# Third d or first g: reading the choice from the peaks

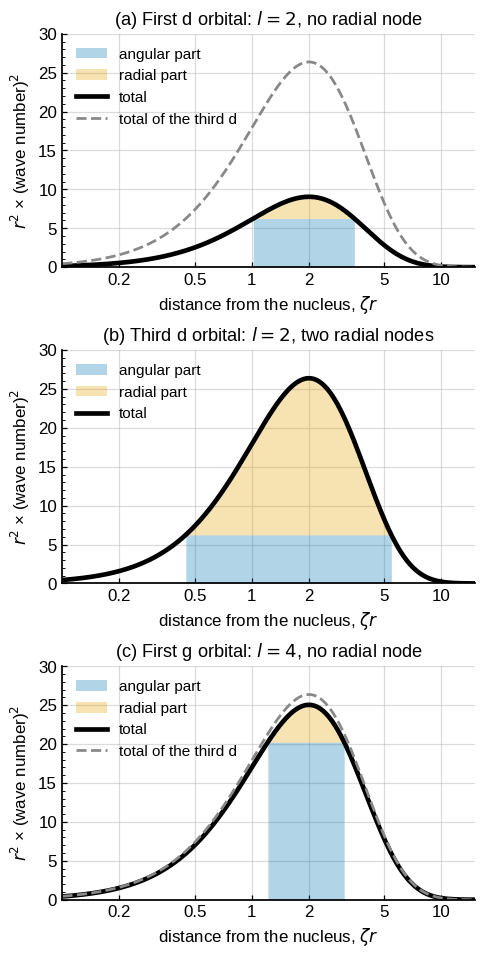

> **Q:** My basis already has two d functions and one f. Can I use this figure to decide whether a third d should come before the first g?

**A:** Yes: compare the tops of the black curves. Many people expect $l$ to set the order, with the d functions finished before any g is added. But $l$ fixes only the height of the blue part. The orange part above it comes from the radial motion. Even a nodeless orbital has some, because it is confined to a limited range of $r$, and each radial node adds more.

The curves are a semiclassical estimate for the natural orbitals that describe the electron–electron cusp of a pair in a 1s-like orbital. The Fourier transform of $r_{12}$ falls as $k^{-4}$, where $k$ is the wave number, so an orbital's weight $|c|$ in the pair function falls the same way. The axis shows $r^2k^2$ and all the peaks sit at the same distance, so:

$$\frac{|c_2|}{|c_1|}=\left(\frac{\text{peak}_1}{\text{peak}_2}\right)^2$$

1. Take the first d as the reference. Its peak in (a) is about 9.
2. Read the black peak in (c), divide 9 by it and square. The first g has about 0.13 of the reference weight.
3. Do the same with the dashed peak. The third d gets about 0.12.

Two radial nodes have therefore cost the d orbital about as much as two extra units of $l$ cost the g. **Neither should wait for the other.** Add them together, along with the second f, which belongs to the same group but isn't drawn.

These weights are per component and aren't energies, so check them against a real atom. In frozen-core MP2 for neon, with s and p functions held fixed, the third d lowers the energy by 5.3 mEh and the first g by 9.1 mEh. Divide by five and nine components, and you get 1.1 and 1.0 mEh. As a whole function, the g actually gains more.